# Appendix: Energy and pressure of a dipolar fluid from the $h^{112}$ projection

## Model and statement of the result

A classical fluid of $N$ hard spheres of diameter $\sigma$ is held at temperature $T$ in a vessel that leaves a volume $V$ accessible to their centres. We write $\rho=N/V$ and $\beta=1/k_BT$. Sphere $i$ carries at its centre a point dipole $\mu\mathbf e_i$, where $\mathbf e_i$ is a unit vector. Gaussian units are used; the final formulas pass to SI units on replacing $\mu^2$ by $\mu^2/4\pi\varepsilon_0$. For a pair with separation $\mathbf r=\mathbf r_2-\mathbf r_1=r\mathbf n$, $|\mathbf n|=1$, define

$$\Delta=\mathbf e_1\cdot\mathbf e_2,\qquad D=\mathbf e_1\cdot\mathsf S\cdot\mathbf e_2,\qquad \mathsf S=3\mathbf n\mathbf n-\mathsf I, \tag{1}$$

with $\mathsf I$ the unit tensor. The pair potential is infinite for $r<\sigma$, and for $r>\sigma$ it equals

$$u_{dd}=-\frac{\mu^2}{r^3}\,D. \tag{2}$$

Let $W$ be the sum of $u_{dd}$ over all pairs, and let an overbar denote a canonical average. The cores contribute no energy to an allowed configuration, so the excess internal energy is $U=\overline W$. The state is specified by the packing fraction and the dipolar coupling,

$$\eta=\frac{\pi}{6}\rho\sigma^3,\qquad \lambda=\frac{\beta\mu^2}{\sigma^3}. \tag{3}$$

The density of pairs in positions and solid angles is $\rho^2g(12)/(4\pi)^2$, and $h=g-1$. Angle brackets denote the unweighted average over $\mathbf e_1$ and $\mathbf e_2$ at fixed $\mathbf r$. Both derivations rest on three premises.

1. The fluid is in canonical equilibrium without an applied field. The dipoles have fixed magnitude, and the interaction is the pair sum just defined.
2. The limit $N,V\to\infty$ is taken at fixed density and vessel shape. The bulk is a single homogeneous phase, invariant under rotations and reflections. The mean polarisation vanishes everywhere, and the layer next to the wall contributes a vanishing fraction of any extensive quantity.
3. For $r>\sigma$ the correlations obey $|h|\le C/r^3$, with a constant $C$ independent of $V$.

Expand $h$ in spherical harmonics of $\mathbf e_1$ and $\mathbf e_2$. The term of rank zero in both is a function of $r$. The term of rank one in both is a bilinear form in $\mathbf e_1$ and $\mathbf e_2$, and by premise 2 its tensor is a combination of $\mathsf I$ and $\mathbf n\mathbf n$, or equivalently of $\mathsf I$ and $\mathsf S$. Hence

$$h(12)=h^{000}(r)+h^{110}(r)\,\Delta+h^{112}(r)\,D+h_{\rm rest}(12), \tag{4}$$

where $h_{\rm rest}$ is orthogonal, under the angular average, to a constant and to every product $e_{1a}e_{2b}$ of Cartesian components.

A uniformly distributed unit vector has $\langle e_a\rangle=0$ and $\langle e_ae_b\rangle=\delta_{ab}/3$. The tensor $\mathsf S$ has eigenvalues $2,-1,-1$, so that $\operatorname{tr}\mathsf S=0$, $\operatorname{tr}\mathsf S^2=6$ and $|D|\le2$. It follows that $\langle\Delta\rangle=\langle D\rangle=0$ and

$$\langle\Delta^2\rangle=\frac{\operatorname{tr}\mathsf I}{9}=\frac13,\qquad \langle\Delta D\rangle=\frac{\operatorname{tr}\mathsf S}{9}=0,\qquad \langle D^2\rangle=\frac{\operatorname{tr}\mathsf S^2}{9}=\frac23. \tag{5}$$

The coefficients in Eq. (4) are therefore

$$h^{000}=\langle h\rangle,\qquad h^{110}=3\langle h\Delta\rangle,\qquad h^{112}=\tfrac32\langle hD\rangle. \tag{6}$$

Inside the core $h=-1$, so $h^{110}$ and $h^{112}$ vanish there. With $g^{000}=1+h^{000}$ and the contact value $g_c=g^{000}(\sigma^+)$, the results to be derived are

$$\frac UN=-\frac{4\pi}{3}\rho\mu^2K,\qquad K=\int_\sigma^\infty\frac{h^{112}(r)}{r}\,dr, \tag{7}$$

$$\frac{\beta P}{\rho}=1+\frac{2\pi}{3}\rho\sigma^3g_c+\frac{\beta U}{N}. \tag{8}$$

In the variables of Eq. (3) they read $\beta U/N=-8\eta\lambda K$ and $\beta P/\rho=1+4\eta g_c-8\eta\lambda K$.

## First route: pair sums and the mechanical virial

### Energy

Each molecule has on average $4\pi r^2\rho\,g^{000}dr$ neighbours in a shell of thickness $dr$, with the orientations of the pair weighted by $g(12)$. Summing the pair energy over molecules and counting each pair once gives

$$\frac UN=\frac\rho2\int_\sigma^\infty4\pi r^2\,\langle g\,u_{dd}\rangle\,dr=-2\pi\rho\mu^2\int_\sigma^\infty\langle gD\rangle\,\frac{dr}{r}. \tag{9}$$

The uncorrelated part of $g=1+h$ drops out at each separation, before the radial integration, because $\langle D\rangle=0$. For the correlated part, premise 3 and $|D|\le2$ bound the contribution to $|U|/N$ from pairs farther apart than $R$ by

$$4\pi\rho\mu^2C\int_R^\infty\frac{dr}{r^4}=\frac{4\pi\rho\mu^2C}{3R^3}.$$

This bound is independent of the vessel and tends to zero as $R$ grows, which justifies the infinite upper limit in Eq. (9).

Now insert Eq. (4). The isotropic term is removed by $\langle D\rangle=0$ and the $\Delta$ term by $\langle\Delta D\rangle=0$. The remainder is removed because $D$ is a linear combination of the products $e_{1a}e_{2b}$. What survives is

$$\langle gD\rangle=h^{112}\langle D^2\rangle=\tfrac23\,h^{112}. \tag{10}$$

Equations (9) and (10) give Eq. (7). The expansion (4) has not been truncated: its other terms are orthogonal to the interaction.

### Pressure

Let the spheres be smooth, with mass $m$ and a finite moment of inertia, and let them collide elastically with each other and with the wall. Consider $G=\sum_i\mathbf r_i\cdot\mathbf p_i$, where $\mathbf p_i$ are the linear momenta. The canonical distribution is stationary under the motion, so the mean rate of change of $G$ is zero. Newton's equations then give

$$0=\overline{\sum_i p_i^2/m}+\mathcal V_{\rm wall}+\mathcal V_{dd}+\mathcal V_{\rm coll}, \tag{11}$$

where each $\mathcal V$ is the mean of $\sum_i\mathbf r_i\cdot\mathbf F_i$ for one kind of force. Torques change the angular momenta, which do not appear in $G$. By equipartition the first term is $3Nk_BT$.

**Wall.** Through an outward surface element $d\mathbf a$ the wall exerts the mean force $-P\,d\mathbf a$ on the centres. The divergence theorem gives

$$\mathcal V_{\rm wall}=-P\oint\mathbf r\cdot d\mathbf a=-3PV. \tag{12}$$

**Dipolar forces.** Within a pair, $\mathbf F_2=-\mathbf F_1=-\nabla_{\mathbf r}u_{dd}$, so the pair contributes $-\mathbf r\cdot\nabla_{\mathbf r}u_{dd}=-r\,\partial u_{dd}/\partial r$. The derivative is taken at fixed $\mathbf n$, $\mathbf e_1$ and $\mathbf e_2$, because the part of the force perpendicular to $\mathbf r$ drops out of the scalar product. Since $u_{dd}$ is proportional to $r^{-3}$, the contribution equals $3u_{dd}$, and

$$\mathcal V_{dd}=3U. \tag{13}$$

**Collisions.** Let $v$ be the speed at which two touching spheres approach along $\mathbf n$. The collision reverses this component of the relative velocity. With reduced mass $m/2$, sphere 2 receives the impulse $mv\,\mathbf n$ and sphere 1 the opposite impulse. The dipolar force is finite at contact and adds no impulse during an instantaneous collision. Thus $G$ jumps by $mv\sigma$.

In the canonical ensemble the velocities are independent of positions and orientations, and $v$ has a Gaussian distribution of variance $2k_BT/m$:

$$\varphi(v)=\left(\frac{m}{4\pi k_BT}\right)^{1/2}e^{-mv^2/4k_BT},\qquad \int_0^\infty mv^2\varphi(v)\,dv=k_BT. \tag{14}$$

A pair with $v>0$ collides within a time $dt$ if its separation lies between $\sigma$ and $\sigma+v\,dt$. The jump in $G$ does not depend on the orientations, so these can be averaged over, which turns $g$ into $g_c$. The number of collisions per unit time with approach speed in $dv$ is then $\tfrac12N\rho\,g_c\,4\pi\sigma^2\,v\,\varphi(v)\,dv$. Multiplying by $mv\sigma$ and integrating over positive $v$ gives

$$\mathcal V_{\rm coll}=2\pi N\rho\sigma^3g_c\,k_BT. \tag{15}$$

With Eqs. (12), (13) and (15), the balance (11) becomes

$$3PV=3Nk_BT+2\pi N\rho\sigma^3g_c\,k_BT+3U.$$

Division by $3Nk_BT$ gives Eq. (8).

## Second route: local field and scaling of the free energy

### The free energy as a function of two variables

Write the excess Helmholtz free energy as $A_{\rm ex}=Nk_BTf$, with $f=-N^{-1}\ln Q$ and

$$Q=\int\prod_i\frac{d^3r_i\,d\mathbf e_i}{4\pi V}\;\prod_{i<j}\Theta(r_{ij}-\sigma)\;e^{-\beta W}, \tag{16}$$

where $\Theta$ is the unit step function. Measure all lengths in units of $\sigma$. The cores then have unit diameter, the vessel has volume $\pi N/6\eta$, and $\beta W$ is $\lambda$ times a function of the scaled positions and the orientations. At fixed $N$ and vessel shape, $f$ is therefore a function of $\eta$ and $\lambda$.

The temperature enters through $\lambda$ and the volume through $\eta$. The thermodynamic relations $U=\partial(\beta A_{\rm ex})/\partial\beta$ and $P=\rho k_BT-\partial A_{\rm ex}/\partial V$ become

$$\frac{\beta U}{N}=\lambda\frac{\partial f}{\partial\lambda},\qquad \frac{\beta P}{\rho}=1+\eta\frac{\partial f}{\partial\eta}. \tag{17}$$

The two derivatives will be found from the response of the fluid to a change of the dipole moment and to a change of the diameter.

### Changing the dipole moment

Give each molecule its own moment $\mu_i$ for the purpose of differentiation. The energy $W$ is linear in each of these, with $\partial W/\partial\mu_i=-\mathbf e_i\cdot\mathbf E_i$, where $\mathbf E_i$ is the electric field produced at centre $i$ by all the other dipoles. By isotropy, the mean field at a molecule of given orientation $\mathbf e_i$ is parallel to that orientation; call it $E\,\mathbf e_i$.

Changing all the moments together gives $\partial A_{\rm ex}/\partial\mu=-NE$. Since $\lambda$ is proportional to $\mu^2$, we also have $\mu\,\partial f/\partial\mu=2\lambda\,\partial f/\partial\lambda$. The first of Eqs. (17) then yields

$$\frac UN=-\frac12\,\mu E. \tag{18}$$

The energy is thus reduced to an electrostatic problem, that of the field at the centre of the polarisation cloud around one molecule.

### The field of the polarisation cloud

Place molecule 1 at the origin. For given $\mathbf e_1$, the mean polarisation at $\mathbf r$ is $\rho\mu\int g(12)\,\mathbf e_2\,d\mathbf e_2/4\pi$, and it produces the field $E\,\mathbf e_1$ at the origin. Choose a fixed unit vector $\mathbf z$ and average both over $\mathbf e_1$ with the weight $3\,\mathbf z\cdot\mathbf e_1$. The field becomes $E\,\mathbf z$. By superposition it is the field of the weighted polarisation

$$\mathbf M(\mathbf r)=3\rho\mu\,\langle(\mathbf z\cdot\mathbf e_1)\,g\,\mathbf e_2\rangle=\frac{\rho\mu}{3}\left[h^{110}\,\mathbf z+h^{112}\,\mathsf S\cdot\mathbf z\right], \tag{19}$$

in which the weight has selected the bilinear part of Eq. (4). In polar coordinates about $\mathbf z$, the components are $M_r=M_L(r)\cos\theta$ and $M_\theta=-M_T(r)\sin\theta$, with

$$M_L=\frac{\rho\mu}{3}\left(h^{110}+2h^{112}\right),\qquad M_T=\frac{\rho\mu}{3}\left(h^{110}-h^{112}\right).$$

The polarisation vanishes inside the core, so the field at the origin is that of the bound charge density $-\nabla\cdot\mathbf M=s(r)\cos\theta$. The divergence in polar coordinates gives

$$s(r)=-\frac{dM_L}{dr}-\frac{2(M_L-M_T)}{r}=-\frac{dM_L}{dr}-2\rho\mu\,\frac{h^{112}}{r}. \tag{20}$$

The derivative includes a delta function at $r=\sigma$, where $M_L$ jumps from zero to its contact value. This term is the surface charge on the excluded sphere.

Consider one shell of radius $a$ and surface charge $s(a)\,da\,\cos\theta$. The solution of Laplace's equation that is regular at the origin, continuous across the shell and zero at infinity is $b\,r\cos\theta$ inside and $b\,a^3\cos\theta/r^2$ outside. The radial field jumps by $3b\cos\theta$ across the shell. Gauss's law equates this jump to $4\pi$ times the surface charge, so $b=\tfrac{4\pi}{3}s(a)\,da$, and the interior field is $-b\,\mathbf z$. Adding the shells gives

$$E=-\frac{4\pi}{3}\int_0^\infty s(a)\,da=\frac{4\pi}{3}\Big[M_L\Big]_0^\infty+\frac{8\pi}{3}\rho\mu\int_\sigma^\infty\frac{h^{112}(r)}{r}\,dr. \tag{21}$$

The bracket vanishes, because $M_L$ is zero inside the core and tends to zero at infinity by premise 3. The projection $h^{110}$ disappears with it: the fields of its surface and volume charges cancel at the origin. Hence $E=\tfrac{8\pi}{3}\rho\mu K$, and Eq. (18) gives Eq. (7).

### Changing the diameter

Now vary $\sigma$ at fixed $N$, $V$, $T$ and $\mu$. Since $\eta\propto\sigma^3$ and $\lambda\propto\sigma^{-3}$, the chain rule and Eqs. (17) give

$$\frac\sigma3\frac{\partial f}{\partial\sigma}=\eta\frac{\partial f}{\partial\eta}-\lambda\frac{\partial f}{\partial\lambda}=\frac{\beta P}{\rho}-1-\frac{\beta U}{N}. \tag{22}$$

The left side can be read from Eq. (16), where $\sigma$ appears in the step functions and not in $W$. Increasing it by $d\sigma$ removes every configuration in which some pair has a separation between $\sigma$ and $\sigma+d\sigma$, and leaves the weights of all other configurations unchanged. The fraction of $Q$ removed is the probability that such a pair exists. To first order in $d\sigma$, this equals the mean number of such pairs:

$$-\frac{dQ}{Q}=\frac{N\rho}{2}\,4\pi\sigma^2g_c\,d\sigma,\qquad\text{so that}\qquad \frac\sigma3\frac{\partial f}{\partial\sigma}=\frac{2\pi}{3}\rho\sigma^3g_c. \tag{23}$$

Equating the right side of Eq. (22) to this value gives Eq. (8).

## What each route assumes

**Shared premises.** Both routes use premises 1 to 3, and neither expands in $\eta$ or $\lambda$. Both take $h^{112}$ to be the coefficient of $D$ as normalised in Eq. (1), which fixes the prefactor in Eq. (7). In both, $g_c$ is the contact value of the dipolar fluid at the given $\lambda$. Premise 3 removes the dependence on the distant boundary: in the first route it bounds the energy of distant pairs, and in the second it makes the bracket in Eq. (21) vanish.

**First route.** The energy calculation needs pairwise additivity and the orthogonality relations (5). It uses no field equation, and the core enters through the lower limit of the integral alone. Equation (7) therefore also gives the dipolar part of the energy for a soft spherical core, with the lower limit set to zero, provided the integral converges there.

The pressure calculation adds a dynamics: Newton's equations, a stationary ensemble with Maxwellian velocities, and instantaneous elastic collisions of smooth spheres. It defines $P$ as a uniform normal force per unit area, exerted by a wall that acts by contact. The coefficient of $\beta U/N$ in Eq. (8) is the ratio of the exponent 3 in Eq. (13) to the spatial dimension 3 in Eq. (12). All averages refer to one thermodynamic state, and no free energy is introduced.

**Second route.** No equation of motion or collision rule is needed. The energy calculation uses the electrostatic origin of Eq. (2), through superposition and Gauss's law, and the linearity of $W$ in each moment. The factor $\tfrac12$ in Eq. (18) follows from $\lambda\propto\mu^2$.

The pressure is defined as a volume derivative of the free energy. Its calculation requires that $\sigma$ be the sole length in the pair potential and that the core carry no energy scale, so that $f$ depends on two variables. The route compares neighbouring states. It therefore assumes that the limiting $f$ is differentiable, that its derivatives are the limits of those at finite $N$, and that $g$ comes from the same canonical distribution as $Q$.

**Consequences of combining them.** The two routes give the same Eq. (8), so the wall pressure and the thermodynamic pressure coincide under these premises. The second route also connects $g_c$ with $K$. Equations (7), (17), (22) and (23) give $\partial f/\partial\lambda=-8\eta K$ and $4\eta g_c=\eta\,\partial f/\partial\eta-\lambda\,\partial f/\partial\lambda$. If $f$ is twice continuously differentiable, differentiating the latter relation with respect to $\lambda$ and inserting the former yields

$$\frac{\partial g_c}{\partial\lambda}=2\left(\lambda\frac{\partial K}{\partial\lambda}-\eta\frac{\partial K}{\partial\eta}\right). \tag{24}$$

## Evaluation at one state

Take $\rho\sigma^3$ = 0.8 and $\lambda$ = 1, so that $\eta$ = 0.4189. Equations (7) and (8) need a pair function as input. We assume the mean spherical closure, and the numbers below belong to that closure. It consists of the Ornstein–Zernike equation for the direct correlation function $c$,

$$h(12)=c(12)+\rho\int d^3r_3\,\frac{d\mathbf e_3}{4\pi}\,h(13)\,c(32), \tag{25}$$

with $h=-1$ for $r<\sigma$ and $c=-\beta u_{dd}$ for $r>\sigma$. In Wertheim's solution of these equations, $g^{000}$ is the Percus–Yevick hard-sphere function, and

$$g_c=\frac{1+\eta/2}{(1-\eta)^2},\qquad K=\frac\xi\eta,\qquad Y(\xi)=8\eta\lambda, \tag{26}$$

where

$$Y(x)=q(2x)-q(-x),\qquad q(x)=\frac{(1+2x)^2}{(1-x)^4}.$$

The derivative $q'(x)=4(1+2x)(2+x)/(1-x)^5$ is positive for $-\tfrac12<x<1$. Hence $Y$ rises monotonically from zero to infinity on $0\le x<\tfrac12$, and the root $\xi$ in this interval is unique.

| Quantity | Value |
|---|---|
| Root $\xi$ | 0.08601 |
| Integral $K$ | 0.2053 |
| Energy $\beta U/N$, Eq. (7) | -0.688 |
| Contact value $g_c$ | 3.581 |
| Contact term $4\eta g_c$ | 6.001 |
| Pressure $\beta P/\rho$, Eq. (8) | 6.313 |

Equation (24) tests whether this pair function derives from a free energy. Since $\xi$ depends on the product $\eta\lambda$, the right side of Eq. (24) equals twice the integral $K$, which is positive. The left side is zero, because the contact value in Eq. (26) does not depend on $\lambda$. The closure thus violates the second route's assumption that the energy and the contact value come from one function $f$.

The contact value consistent with the closure's energy follows by integrating Eq. (24) from zero coupling at fixed $\eta$. It exceeds the hard-sphere value by

$$\delta g_c=2\int_0^\lambda K\,d\lambda'=\frac{1}{4\eta^2}\int_0^\xi x\,Y'(x)\,dx, \tag{27}$$

which is 0.239 at this state. With $g_c+\delta g_c$ in Eq. (8), $\beta P/\rho$ becomes 6.714. This is the pressure obtained by differentiating the free energy built from the closure's energy, with the same hard-sphere pressure at $\lambda=0$. It exceeds the virial value in the table by $4\eta\,\delta g_c$ = 0.401.

The plot below shows both pressures of the mean spherical closure as functions of $\lambda$ at fixed $\rho\sigma^3$ = 0.8. Both start from the hard-sphere value $\beta P/\rho$ = 7.001 and fall as the coupling grows, the virial value faster because its contact term stays constant. The gap $4\eta\,\delta g_c$ between them, which would vanish for a pair function derived from a free energy, widens steadily with $\lambda$.

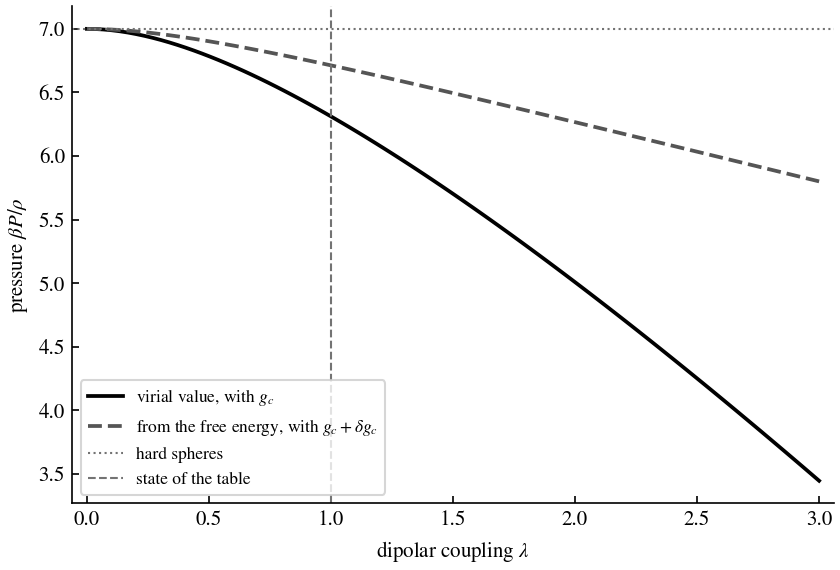

